# Optimum cooling of a phosphorus-gettered wafer: solution key

## Question

A model silicon wafer contains dissolved iron at the uniform concentration $C(t)$. A phosphorus-diffused emitter takes up the iron while the wafer cools from 900 °C. With $b=1/(k_BT)$, the exchange obeys

$$\frac{dC}{dt}=-r(b)\,[C-C_e(b)],\qquad r=r_0e^{-Qb},\qquad C_e=Ae^{-Hb}.$$

Here $C_e$ is the wafer concentration in equilibrium with the emitter, and $r$ is the exchange rate. The constants $r_0$, $A$, $Q$ and $H$ are positive, and $Q$ and $H$ are energies per atom. The emitter has unlimited capacity, so $C_e$ depends on temperature alone. The temperature can follow any piecewise continuous schedule that stays at or below the starting temperature $T_0$, which means $b\ge b_0=1/(k_BT_0)$.

Find the schedule that gives the least $C$ after a cooling time $t$, and find how this least residue depends on $t$ at long times. Derive the result in two independent ways.

**Notation.** Let

$$p=\frac HQ,\qquad m=1+p=\frac{Q+H}{Q}.$$

The clock starts at $t=0$ with $C(0)=C_1=m\,C_e(b_0)$. A wafer that starts with more iron is treated at the end of Route A.

## Answer

The optimum schedule keeps the wafer at a fixed supersaturation:

$$\frac{C}{C_e}=1+\frac HQ .$$

The corresponding temperature follows from

$$e^{Qb}=e^{Qb_0}+\frac{Q\,r_0\,t}{Q+H},$$

and the least residue is

$$C_{\min}(t)=\left(1+\frac HQ\right)A\left[e^{Qb_0}+\frac{Q\,r_0\,t}{Q+H}\right]^{-H/Q}.$$

At long times $C_{\min}\propto t^{-H/Q}$.

## Route A: the greatest rate of removal at each concentration

**Step 1. Choose the temperature for a given concentration.** The removal rate at fixed $C$ is

$$f(b)=r_0e^{-Qb}\left(C-Ae^{-Hb}\right).$$

Its derivative is

$$f'(b)=r_0e^{-Qb}\left[(Q+H)Ae^{-Hb}-QC\right].$$

The bracket decreases steadily as $b$ grows. It therefore changes sign once, from positive to negative, and $f$ has a single maximum. There

$$C=\frac{Q+H}{Q}\,Ae^{-Hb}=m\,C_e(b).$$

A hotter wafer exchanges iron faster but has a higher equilibrium concentration. The two effects balance at this ratio.

**Step 2. Find the greatest rate.** At the maximum, $C-C_e=C\,p/m$. The condition $e^{-Hb}=C/(mA)$ also gives $e^{-Qb}=[C/(mA)]^{1/p}$. Hence

$$v(C)=\max_b f=\frac{p}{m}\,r_0\,(mA)^{-1/p}\,C^{\,1+1/p}.$$

**Step 3. Turn this rate into a bound on the residue.** Every schedule satisfies $-dC/dt\le v(C)$. Since $C$ stays positive, the power $C^{-1/p}$ can be differentiated:

$$\frac{d}{dt}C^{-1/p}=-\frac1p\,C^{-1-1/p}\,\frac{dC}{dt}\le\frac{r_0}{m}(mA)^{-1/p}.$$

The right-hand side is constant. Integration from $0$ to $t$ gives

$$C(t)^{-1/p}\le C_1^{-1/p}+\frac{r_0t}{m}(mA)^{-1/p}.$$

From $C_1=mAe^{-Hb_0}$ it follows that $C_1^{-1/p}=(mA)^{-1/p}e^{Qb_0}$. Therefore

$$C(t)\ge mA\left[e^{Qb_0}+\frac{r_0t}{m}\right]^{-p}.$$

Because $r_0/m=Qr_0/(Q+H)$, this lower bound is the residue stated in the answer.

**Step 4. Show that a schedule reaches the bound.** Equality requires $C=mC_e$ throughout. Differentiating $C=mAe^{-Hb}$ gives

$$\frac{dC}{dt}=-HC\,\frac{db}{dt}.$$

The exchange equation gives

$$\frac{dC}{dt}=-r\,C\,\frac pm=-r\,C\,\frac{H}{Q+H}.$$

Equating the two expressions yields

$$\frac{db}{dt}=\frac{r_0e^{-Qb}}{Q+H}.$$

Separation of variables gives $e^{Qb}\,db=r_0\,dt/(Q+H)$, and integration from $b_0$ gives

$$e^{Qb}=e^{Qb_0}+\frac{Qr_0t}{Q+H}.$$

Along this schedule $b$ increases from $b_0$, so the temperature limit is respected and the bound is attained. Since $C_{\min}(t)$ decreases strictly with $t$, the same schedule also reaches any chosen residue below $C_1$ in the shortest time.

**Step 5. Treat a higher initial concentration.** Let the wafer start at $C_s>C_1$. While $C\ge C_1$, every allowed $b\ge b_0$ obeys

$$mC_e(b)\le mC_e(b_0)=C_1\le C.$$

Thus $f'(b)\le0$ over the allowed range, and the greatest removal rate occurs at $b=b_0$. The wafer is held at $T_0$ until $C=C_1$. During the hold, $C-C_e(b_0)$ decays exponentially, so the hold lasts

$$t_h=\frac{1}{r(b_0)}\ln\frac{C_s-C_e(b_0)}{C_1-C_e(b_0)}.$$

To check the two stages together, let $v_a(C)$ be the greatest allowed removal rate. It equals $r(b_0)[C-C_e(b_0)]$ above $C_1$ and $v(C)$ below it. Define

$$G(C)=\int_C^{C_s}\frac{dC'}{v_a(C')}.$$

Every allowed schedule has $dG/dt=-(dC/dt)/v_a\le1$, so $G(C)$ cannot exceed the total elapsed time. The hold followed by the cooling law gives equality, which proves that the combined schedule is optimal.

## Route B: the residue as a functional of the whole schedule

This route integrates the exchange equation first and then minimises the final concentration over complete schedules. It does not maximise the instantaneous removal rate.

**Step 1. Integrate the linear equation.** Fix the final time $\tau$ and define

$$s(t)=\int_0^t r\,dt',\qquad S=s(\tau).$$

Multiplication of the exchange equation by $e^s$ gives $d(Ce^s)/dt=rC_ee^s$. Hence

$$C(\tau)=e^{-S}\left[C_1+\int_0^\tau r\,C_e\,e^s\,dt\right].$$

Eliminating $b$ between the rate and the equilibrium concentration gives $C_e=A(r/r_0)^p$. With $r=\dot s$,

$$C(\tau)=e^{-S}\left[C_1+\frac{A}{r_0^p}\int_0^\tau e^s\,\dot s^{\,m}\,dt\right].$$

**Step 2. Simplify the integral.** Let $u=e^{s/m}$. Then $u(0)=1$, $u(\tau)=U=e^{S/m}$ and $\dot u=u\dot s/m$. It follows that

$$e^s\dot s^{\,m}=m^m\dot u^{\,m}.$$

The integral now depends on the schedule through $\dot u$ alone.

**Step 3. Minimise at fixed $U$.** Since $m>1$, the function $w^m$ is strictly convex for $w>0$. Jensen's inequality gives

$$\int_0^\tau\dot u^{\,m}dt\ge\tau\left(\frac{1}{\tau}\int_0^\tau\dot u\,dt\right)^m=\frac{(U-1)^m}{\tau^p}.$$

For piecewise continuous schedules, equality requires constant $\dot u$, apart from values at isolated times. Let $x=1/U$ and

$$B=\frac{A\,m^m}{(r_0\tau)^p}.$$

Since $e^{-S}=U^{-m}=x^m$, the bound becomes

$$C(\tau)\ge F(x)=C_1x^m+B(1-x)^m,\qquad 0<x<1.$$

**Step 4. Minimise over $U$.** Differentiation gives

$$F'(x)=m\left[C_1x^p-B(1-x)^p\right].$$

This derivative increases strictly from a negative to a positive value. Its single zero is the minimum:

$$x=\frac{B^{1/p}}{C_1^{1/p}+B^{1/p}}.$$

At that point $C_1x^p=B(1-x)^p$. Therefore

$$F=x\,C_1x^p+(1-x)\,B(1-x)^p=C_1x^p.$$

Substitution of $x$ gives

$$C_{\min}(\tau)=\left(C_1^{-1/p}+B^{-1/p}\right)^{-p}.$$

The second term is

$$B^{-1/p}=r_0\tau\,A^{-1/p}\,m^{-1-1/p}=\frac{r_0\tau}{m}(mA)^{-1/p}.$$

With $C_1=mAe^{-Hb_0}$, the result is

$$C_{\min}(\tau)=mA\left[e^{Qb_0}+\frac{r_0\tau}{m}\right]^{-p}.$$

**Step 5. Recover the schedule.** The constant slope is

$$\dot u=\frac{U-1}{\tau}=\frac1\tau\left(\frac{C_1}{B}\right)^{1/p}=\frac{r_0}{m}\left(\frac{C_1}{mA}\right)^{1/p}.$$

The final time has cancelled, so one schedule is optimal for every duration. Since $r=m\dot u/u$, the initial rate is

$$r(0)=m\dot u=r_0\left(\frac{C_1}{mA}\right)^{1/p}=r_0e^{-Qb_0}.$$

Moreover, $u=1+\dot u\,t$ gives

$$\frac1r=\frac{u}{m\dot u}=\frac{1}{r(0)}+\frac tm.$$

Multiplication by $r_0$ recovers the cooling law $e^{Qb}=e^{Qb_0}+Qr_0t/(Q+H)$. The rate decreases with time, so this schedule also respects $T\le T_0$.

**Step 6. Recover the concentration ratio.** The relation between $C_e$ and $r$ gives

$$C_e=A\left(\frac{r}{r_0}\right)^p=\frac{C_1}{m}u^{-p}.$$

Consequently

$$rC_ee^s=\frac{m\dot u}{u}\,\frac{C_1}{m}u^{-p}\,u^m=C_1\dot u.$$

The integrated exchange equation becomes

$$C(t)=u^{-m}\left[C_1+C_1(u-1)\right]=C_1u^{-p}.$$

Hence $C/C_e=m=1+H/Q$ at every instant of cooling.

## Long-time limit

When $r(b_0)t\gg m$, the time-dependent term dominates the bracket in $C_{\min}$. The leading form is

$$C_{\min}(t)\simeq\left(1+\frac HQ\right)A\left[\frac{Q+H}{Qr_0t}\right]^{H/Q}.$$

Doubling a long cooling time therefore divides the least residue by a factor that tends to $2^{H/Q}$. The starting temperature does not appear in this leading term.

## Numerical application

For the model wafer, the assumed energies are $Q=$ 0.8 eV and $H=$ 1.2 eV. At 900 °C the assumed exchange rate is 0.01 s⁻¹, and the assumed equilibrium concentration is 2 × 10¹¹ cm⁻³. The given initial iron concentration is 10¹³ cm⁻³. The numbers below are results of this model.

The exponent is $H/Q=$ 1.50, and the optimum ratio is $C/C_e=$ 2.50. Cooling starts when the concentration has fallen to 5.00 × 10¹¹ cm⁻³. The preceding hold at 900 °C lasts 349 s.

From $db/dt=r/(Q+H)$, the cooling rate is

$$-\frac{dT}{dt}=\frac{k_BT^2\,r}{Q+H}.$$

It starts at 0.593 K/s and decreases as the wafer cools, because both $T$ and $r$ decrease. With time counted from the end of the hold, the optimum schedule gives:

| Cooling time (s) | Temperature (°C) | Iron concentration (cm⁻³) |
|---:|---:|---:|
| 0 | 900 | 5.00 × 10¹¹ |
| 600 | 743 | 7.98 × 10¹⁰ |
| 1800 | 654 | 2.13 × 10¹⁰ |
| 3600 | 599 | 8.27 × 10⁹ |

At 3600 s, the leading long-time form gives 9.15 × 10⁹ cm⁻³. Its ratio to the full result is 1.11.

The least residue $C_{\min}$ is plotted against the cooling time $t$, counted from the end of the hold, for $Q=$ 0.8 eV, $H=$ 1.2 eV and a starting temperature of 900 °C, where the exchange rate is 0.01 s⁻¹ and the equilibrium concentration is 2 × 10¹¹ cm⁻³. The full result starts out nearly flat and bends towards the straight line of the long-time form, whose slope on these logarithmic axes is $-H/Q$. The long-time form lies far too high before $t=m/r(b_0)=$ 250 s, the marked time at which the two terms in the bracket of $C_{\min}$ are equal, and approaches the full result well beyond it.

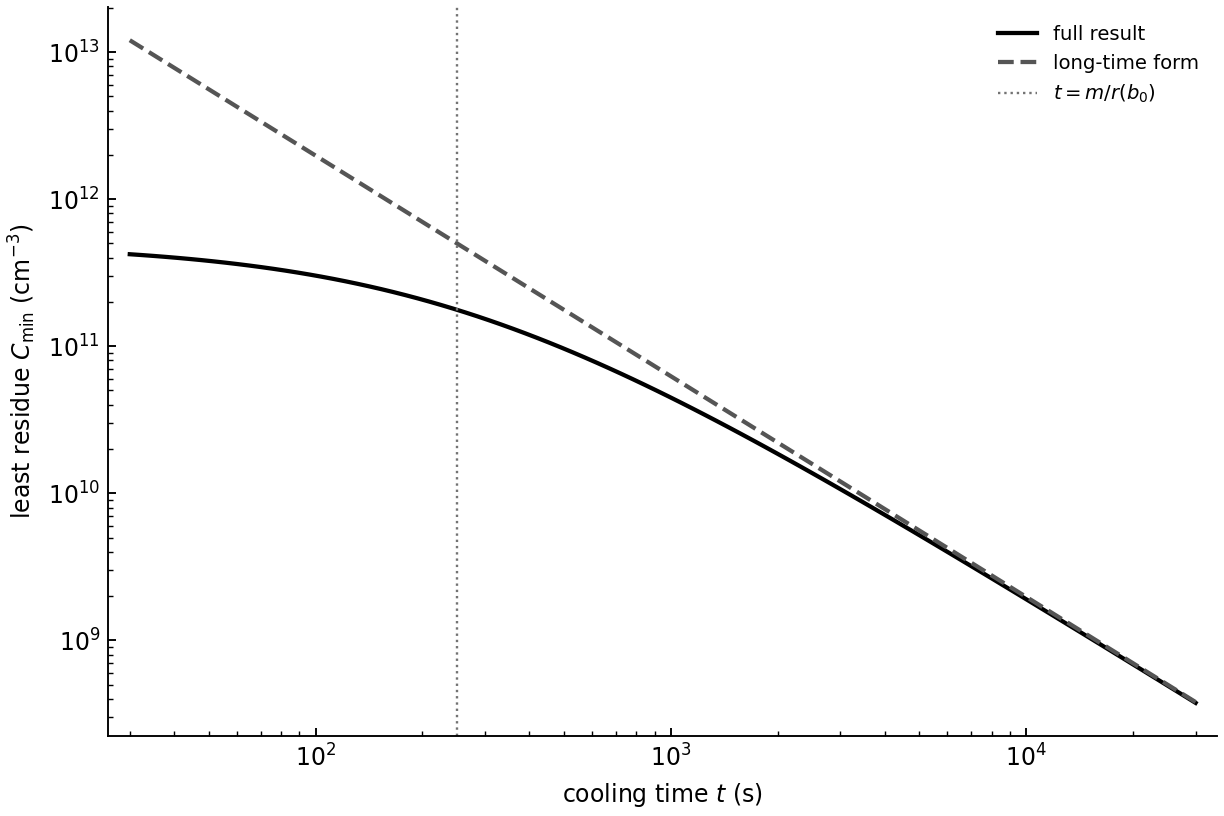

Two other schedules test the minimum. Both start from the same concentration $C_1$ and last 3600 s. The first cools linearly in time between the same initial and final temperatures as the optimum. The second changes at once to a constant temperature, chosen to give the least residue for a single hold.

| Schedule | Final iron concentration (cm⁻³) | Ratio to optimum |
|---|---:|---:|
| Optimum cooling | 8.27 × 10⁹ | 1 |
| Linear cooling | 1.32 × 10¹⁰ | 1.59 |
| Best single hold, at 667 °C | 1.36 × 10¹⁰ | 1.65 |

Both alternatives leave more iron in the wafer, as the lower bound requires.

## What each route assumes

**Both routes** use a uniform wafer concentration, a first-order exchange law and an emitter of unlimited capacity. They also take $r_0$, $A$, $Q$ and $H$ as positive constants and let the temperature follow the calculated schedule without delay.

**Route A** uses the fact that the state of the wafer is described by the single variable $C$, while $r$ and $C_e$ depend on the current temperature alone. The greatest removal rate at each $C$ then bounds every complete schedule. The argument does not need the exchange law to be linear in $C$; linearity enters through the particular form of $f(b)$. The upper temperature limit is included directly and produces the initial hold when $C_s>C_1$.

**Route B** uses linearity in $C$ to write the final residue as an integral. It also uses the power relation $C_e\propto r^{H/Q}$, which follows from the two Arrhenius laws, and the convexity of $w^m$ for $m>1$. As written, it starts from $C_1=mC_e(b_0)$, for which the unrestricted minimum already satisfies the temperature limit. A higher initial concentration requires the preceding hold from Route A.